# Subthreshold sheet density of a dual-gate film: response to bias, thickness and temperature

## Question

An undoped, trap-free film occupies $0<x<d$. Gate 1 faces the surface $x=0$ across an insulator of thickness $t_1$. Gate 2 faces the surface $x=d$ across an insulator of thickness $t_2$. The film stands for an indium gallium zinc oxide (IGZO) channel with $d$ = 20 nm at $T$ = 300 K. The remaining parameters are assumed, so the results are those of the model:

- relative permittivities $\varepsilon_s$ = 10 for the film and $\varepsilon_i$ = 4 for both insulators;
- insulator thicknesses $t_1=t_2$ = 10 nm;
- a parabolic, spin-degenerate conduction band with mass $m$ = 0.3 $m_e$;
- a difference $E_0=W-\chi$ = 0.5 eV between the work function $W$ of both gates and the electron affinity $\chi$ of the film.

The gate voltages $V_1$, $V_2$ are measured from the source. In the **reference state** they are equal, $V_1=V_2=0$.

Predict the sign and size of the change in the electron sheet density $N_s$ for each of the following changes, made one at a time. Then calculate it.

- (a) Both gates are raised by 60 mV.
- (b) The film thickness is doubled.
- (c) The thickness of one insulator is doubled.
- (d) The temperature is raised to 330 K.
- (e) The gates are pulled apart, $V_1=-V_2=U$, with $U$ = 0.05 V and with $U$ = 0.5 V.
- (f) Gate 1 is moved by ±0.4 V while gate 2 is held.
- (g) Changes (b) and (c) are repeated, starting from the larger bias of (e).

## Premises

1. The stack is one-dimensional. The electrons are in equilibrium with the source, whose Fermi level is $E_F$.
2. The film is fully depleted: the electron charge is left out of Poisson's equation. There are no holes and no fixed charges.
3. The electrons obey Boltzmann statistics with the bulk density of states at each point; confinement energies are left out.
4. $m$, $E_0$ and the permittivities do not depend on temperature, thickness or bias.
5. The mobility $\mu$ is uniform. The sheet conductance at vanishing drain bias is then $q\mu N_s$, and the current is distributed like the electrons.

Let $q>0$ be the elementary charge and $\phi_t=kT/q$. Define the potential $\psi$ by $E_C(x)-E_F=E_0-q\psi(x)$, with $E_C$ the conduction band edge. In this convention gate $i$ is at $\psi=V_i$. A gate with work function $W+\Delta W$ acts as one at $V_i-\Delta W/q$. The electron density is

$$n(x)=n_0\,e^{\psi(x)/\phi_t},\qquad n_0=N_C\,e^{-E_0/kT},\qquad N_C=2\left(\frac{mkT}{2\pi\hbar^2}\right)^{3/2}.\tag{1}$$

## The sheet density

**Surface potentials.** Without charge the displacement field is the same in all three layers. The voltage $V_1-V_2$ therefore divides in proportion to the electrical thicknesses

$$s_1=\frac{t_1}{\varepsilon_i},\qquad s_f=\frac{d}{\varepsilon_s},\qquad s_2=\frac{t_2}{\varepsilon_i},\qquad S=s_1+s_f+s_2.$$

The surface values $p_1=\psi(0)$ and $p_2=\psi(d)$ are

$$p_1=V_1-(V_1-V_2)\frac{s_1}{S},\qquad p_2=V_2+(V_1-V_2)\frac{s_2}{S}.\tag{2}$$

Between them the potential is linear, $\psi=(1-x/d)\,p_1+(x/d)\,p_2$.

**Integration.** Insert this potential in (1) and change the variable from $x$ to $\psi$:

$$N_s=\int_0^d n\,dx=n_0\,d\,\phi_t\,\frac{e^{p_1/\phi_t}-e^{p_2/\phi_t}}{p_1-p_2}.\tag{3}$$

Introduce the midplane potential $\bar p=(p_1+p_2)/2$ and the tilt $z$. Then (3) becomes

$$N_s=n_0\,d\;e^{\bar p/\phi_t}\,\frac{\sinh z}{z},\qquad z=\frac{p_1-p_2}{2\phi_t}=\frac{V_1-V_2}{2\phi_t}\,\frac{s_f}{S}.\tag{4}$$

**Volume conduction.** For $z\to0$ the last factor in $N_s$ tends to 1. The density is uniform and $N_s=n_0d\,e^{\bar p/\phi_t}$.

**Conduction at one surface.** For $z>0$ the density falls from surface 1 as $e^{-x/\lambda}$, and (3) reads

$$N_s=n_0\,\lambda\,e^{p_1/\phi_t}\left(1-e^{-2z}\right),\qquad \lambda=\frac{d}{2z}=\frac{\varepsilon_sS\,\phi_t}{V_1-V_2}.\tag{5}$$

For $z\gg1$ the bracket tends to 1, and the decay length $\lambda$ replaces $d$ as the conducting thickness. The share of electrons in the half $x<d/2$ is $1/(1+e^{-z})$. It passes from 1/2 to 1 between the two limits.

**Gate weights.** Averaging $x$ with the weight $e^{-2zx/d}$ gives the electron centroid,

$$\xi=\frac{\langle x\rangle}{d}=\frac12-\frac12\left(\coth z-\frac1z\right),$$

with $\xi=1/2$ at $z=0$. Differentiating under the integral in (3), at fixed $d$ and $T$, gives $\phi_t\,\delta\ln N_s=(1-\xi)\,\delta p_1+\xi\,\delta p_2$. Thus $\ln N_s$ follows the change of potential at the centroid. With (2),

$$\phi_t\,\delta\ln N_s=w_1\,\delta V_1+w_2\,\delta V_2,\qquad w_1=\frac{s_2+(1-\xi)s_f}{S},\qquad w_2=1-w_1.\tag{6}$$

Both weights are positive because $0<\xi<1$. Define the swing as the gate voltage per decade of $N_s$. For gate 1 with gate 2 held it is $\phi_t\ln10/w_1$.

**Reference values.** Here $\phi_t$ = 25.9 mV, $s_1=s_2$ = 2.50 nm, $s_f$ = 2 nm and $S$ = 7 nm. Equation (1) gives $N_C$ = 4.12 × 10¹⁸ cm⁻³ and $n_0$ = 1.64 × 10¹⁰ cm⁻³. By (2), $p_1=p_2=0$, so the reference state conducts in its volume, with $N_{\rm ref}=n_0d$ = 3.29 × 10⁴ cm⁻². In (a) to (f), $R=N_s/N_{\rm ref}$.

## (a) Both gates raised

*Reasoning.* A common step $\Delta V$ leaves $V_1-V_2$, and hence $z$, unchanged. The whole potential profile rises by $\Delta V$, so $N_s$ rises. The swing is $\phi_t\ln10$ = 59.5 mV per decade, whatever the starting tilt. Expect about one decade.

*Calculation.* From (4), $R=e^{\Delta V/\phi_t}$ = 10.2, and $N_s$ = 3.35 × 10⁵ cm⁻².

## (b) Film thickness doubled

*Reasoning.* Equal gate potentials produce no field, so the film stays at the gate potential for any $d$. The same density fills twice the volume. Expect $N_s$ to double.

*Calculation.* Equation (2) still gives $p_1=p_2=0$. Hence $R=2$ and $N_s$ = 6.57 × 10⁴ cm⁻². By (a), lowering both gates by $\phi_t\ln2$ = 17.9 mV restores the reference sheet density.

## (c) One insulator doubled

*Reasoning.* An insulator without a field carries no voltage drop, whatever its thickness. Expect no change.

*Calculation.* In (2) the ratios $s_1/S$ and $s_2/S$ multiply $V_1-V_2=0$, so $R=1$. The gate weights do change. Doubling $t_2$ raises $w_1$ from 1/2 to 0.632, and $w_2$ falls by the same amount. Their sum stays 1, so the swing for tied gates is unchanged.

## (d) Temperature raised

*Reasoning.* The potential stays zero, so $N_s$ follows $n_0$. Both $N_C$ and the Boltzmann factor grow with $T$:

$$\frac{\partial\ln N_s}{\partial T}=\frac1T\left(\frac32+\frac{E_0}{kT}\right).$$

This slope is 0.0695 K⁻¹. Extrapolating $\ln N_s$ along it gives a factor of 8.04. The slope decreases with $T$, so this estimate is an upper bound.

*Calculation.* At the new temperature $T'$, equation (1) gives

$$R=\left(\frac{T'}{T}\right)^{3/2}\exp\left[\frac{E_0}{k}\left(\frac1T-\frac1{T'}\right)\right].$$

The first factor is 1.15 and the second is 5.80, so $R$ = 6.69. The Boltzmann factor supplies most of the increase.

## (e) Gates pulled apart

*Reasoning.* With $s_1=s_2$ the midplane stays at $\bar p=0$. Two points placed symmetrically about it have potentials $\pm\psi$. Their densities add to $2n_0\cosh(\psi/\phi_t)\ge2n_0$: the gain on one side exceeds the loss on the other. So $N_s$ rises for either sign of $U$, with no term linear in $U$. For small tilt the series of $\sinh z/z$ gives $R\approx1+z^2/6$. For large tilt (5) gives $R\approx e^z/(2z)$.

*Calculation.* Equations (2) and (4) give $p_1=-p_2=Us_f/S$, $z=p_1/\phi_t$ and $R=\sinh z/z$.

| Quantity | $U$ = 0.05 V | $U$ = 0.5 V |
|---|---|---|
| $p_1$ (mV) | 14.3 | 143 |
| $z$ | 0.553 | 5.53 |
| Estimate of $R$ (small tilt, large tilt) | 1.051 | 22.72 |
| $R$ from (4) | 1.052 | 22.72 |
| Centroid $\xi d$ (nm) | 8.19 | 1.81 |
| Share in $x<d/2$ (%) | 63.5 | 99.6 |

At the smaller bias both halves of the film conduct. At the larger bias the electrons lie at surface 1, with $\lambda$ = 1.81 nm and $N_s$ = 7.47 × 10⁵ cm⁻². The mean gate voltage is zero in both cases, so it does not by itself fix $N_s$.

## (f) One gate moved

*Reasoning.* Since $w_1>0$, $N_s$ moves in the direction of $V_1$. Split the step into a common shift $V_1/2$ and an opposed bias $U=V_1/2$. By (a), the common shift gives the factor $e^{V_1/2\phi_t}$, which is 3.36 decades up or down. By (e), the opposed bias multiplies this by a factor above 1 that is the same for both signs. Expect the rise to be larger than this number of decades and the fall to be smaller.

*Calculation.* From (4),

$$R=e^{V_1/2\phi_t}\,\frac{\sinh z}{z},\qquad z=\frac{V_1s_f}{2\phi_tS}.$$

Here $|z|$ = 2.21, and the tilt factor is 2.04.

| Quantity | $V_1$ = +0.4 V | $V_1$ = −0.4 V |
|---|---|---|
| $p_1$ (mV) | 257 | −257 |
| $p_2$ (mV) | 143 | −143 |
| $R$ | 4670 | 8.90 × 10⁻⁴ |
| $\log_{10}R$ | 3.67 | −3.05 |
| $w_1$ | 0.582 | 0.418 |
| Swing of gate 1 (mV per decade) | 102 | 142 |

In the reference state $w_1=1/2$, and the swing of gate 1 is 119 mV per decade. A positive step draws the centroid toward gate 1 and lowers the swing. A negative step pushes the centroid away and raises it. The limits $\xi\to0$ and $\xi\to1$ in (6) bound the swing between 92.6 and 167 mV per decade.

The negative step also describes equal gate voltages with the work function of gate 1 raised by 0.40 eV. Equal gate voltages therefore give a uniform density when the work functions are equal, and a tilted one when they differ.

## (g) Thickness changes in the tilted film

*Reasoning.* Start from $V_1=-V_2=U$ = 0.5 V. By (2) and (5), $p_1=U(1-2s_1/S)$ and $\lambda\propto S$. Mark the changed stack with primes and set the bracket in (5) to 1:

$$\frac{N_s'}{N_s}\approx\frac{S'}{S}\,\exp\frac{p_1'-p_1}{\phi_t}.\tag{7}$$

Doubling $d$ or $t_2$ increases $S$ at fixed $s_1$. The field weakens, less voltage drops across insulator 1, and $p_1$ rises. The layer also widens. Both factors in (7) exceed 1, so $N_s$ rises. Doubling $t_2$ adds more to $S$ than doubling $d$, since $s_2>s_f$, and so has the larger effect.

Doubling $t_1$ widens the layer but lowers $p_1$, so the two factors compete. To decide the sign, write the potential from the side of gate 2:

$$\psi(x)=-U+2U\,\frac{s_2+(d-x)/\varepsilon_s}{S}.$$

A larger $s_1$ increases $S$ and leaves the numerator unchanged. The potential falls at every $x$, so $N_s$ falls.

*Calculation.* Insert each changed stack in (2) and (3). The starting values are $S$ = 7 nm and $p_1$ = 143 mV.

| Doubled | $S'$ (nm) | $p_1'$ (mV) | Estimate (7) | $N_s'/N_s$ from (3) |
|---|---|---|---|---|
| $d$ | 9 | 222 | 27.70 | 27.70 |
| $t_2$ | 9.50 | 237 | 51.46 | 51.45 |
| $t_1$ | 9.50 | −26.3 | 0.001953 | 0.001952 |

At equal gate potentials these three changes gave the factors 2, 1 and 1. In the tilted film each changes $N_s$ by more than a decade, because the thicknesses now enter the exponent through the voltage divider (2).

The original stack is compared with the three stacks of doubled $d$, $t_2$ or $t_1$ in a plot of $N_s/N_{\rm ref}$ from (3) against the opposed bias $V_1=-V_2=U$ at $T$ = 300 K. Near $U=0$ only the thicker film differs from the original, by a factor of 2. With growing $U$ the curves spread apart: $N_s$ falls for doubled $t_1$ and rises for the other three stacks, and the curve for doubled $t_2$ overtakes that for doubled $d$.

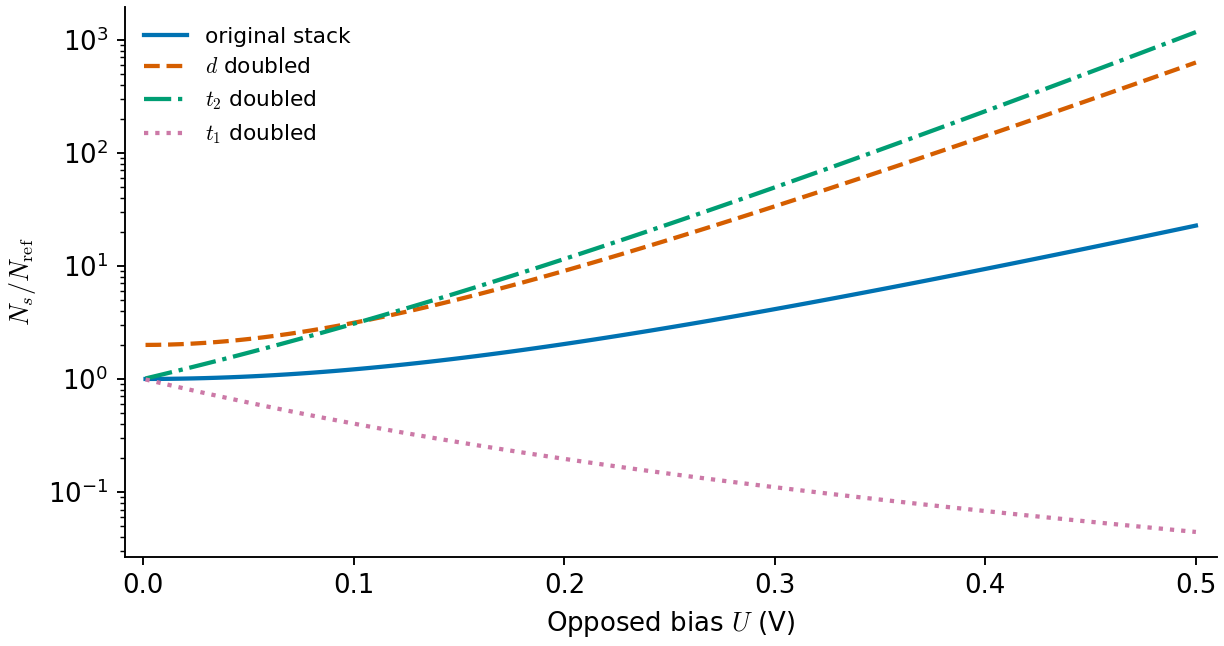

## Check of depletion and statistics

**Electron charge.** Consider a sheet of $\sigma$ electrons per unit area at electrical distance $s$ from gate 1. Its capacitances per unit area to the two gates are $\varepsilon_0/s$ and $\varepsilon_0/(S-s)$, with $\varepsilon_0$ the vacuum permittivity. It lowers the potential most at its own position, by

$$\frac{q\sigma}{\varepsilon_0}\,\frac{s(S-s)}{S}\le\frac{q\sigma S}{4\varepsilon_0}.$$

The electrons lower the potential throughout the film, so the self-consistent sheet density cannot exceed the value (3). By superposition the lowering is then at most $\eta=qN_sS/(4\varepsilon_0)$. The self-consistent sheet density thus lies between $N_se^{-\eta/\phi_t}$ and $N_s$.

Among the cases above, $\eta/\phi_t$ is largest for the positive step in (f). There $N_s$ = 1.53 × 10⁸ cm⁻² and $\eta$ = 0.0486 mV. Including the electron charge lowers $N_s$ by at most 0.19 %.

**Statistics.** For a state at energy $E$, put $y=(E-E_F)/kT$. The Fermi occupation $1/(1+e^y)$ lies between $e^{-y}(1-e^{-y})$ and $e^{-y}$. The smallest $y$ in the cases above is $y_{\min}=(E_0-qp_1)/kT$ = 9.39, again for the positive step in (f). Fermi statistics therefore lowers $N_s$ by a fraction of at most $e^{-y_{\min}}$ = 8.3 × 10⁻⁵.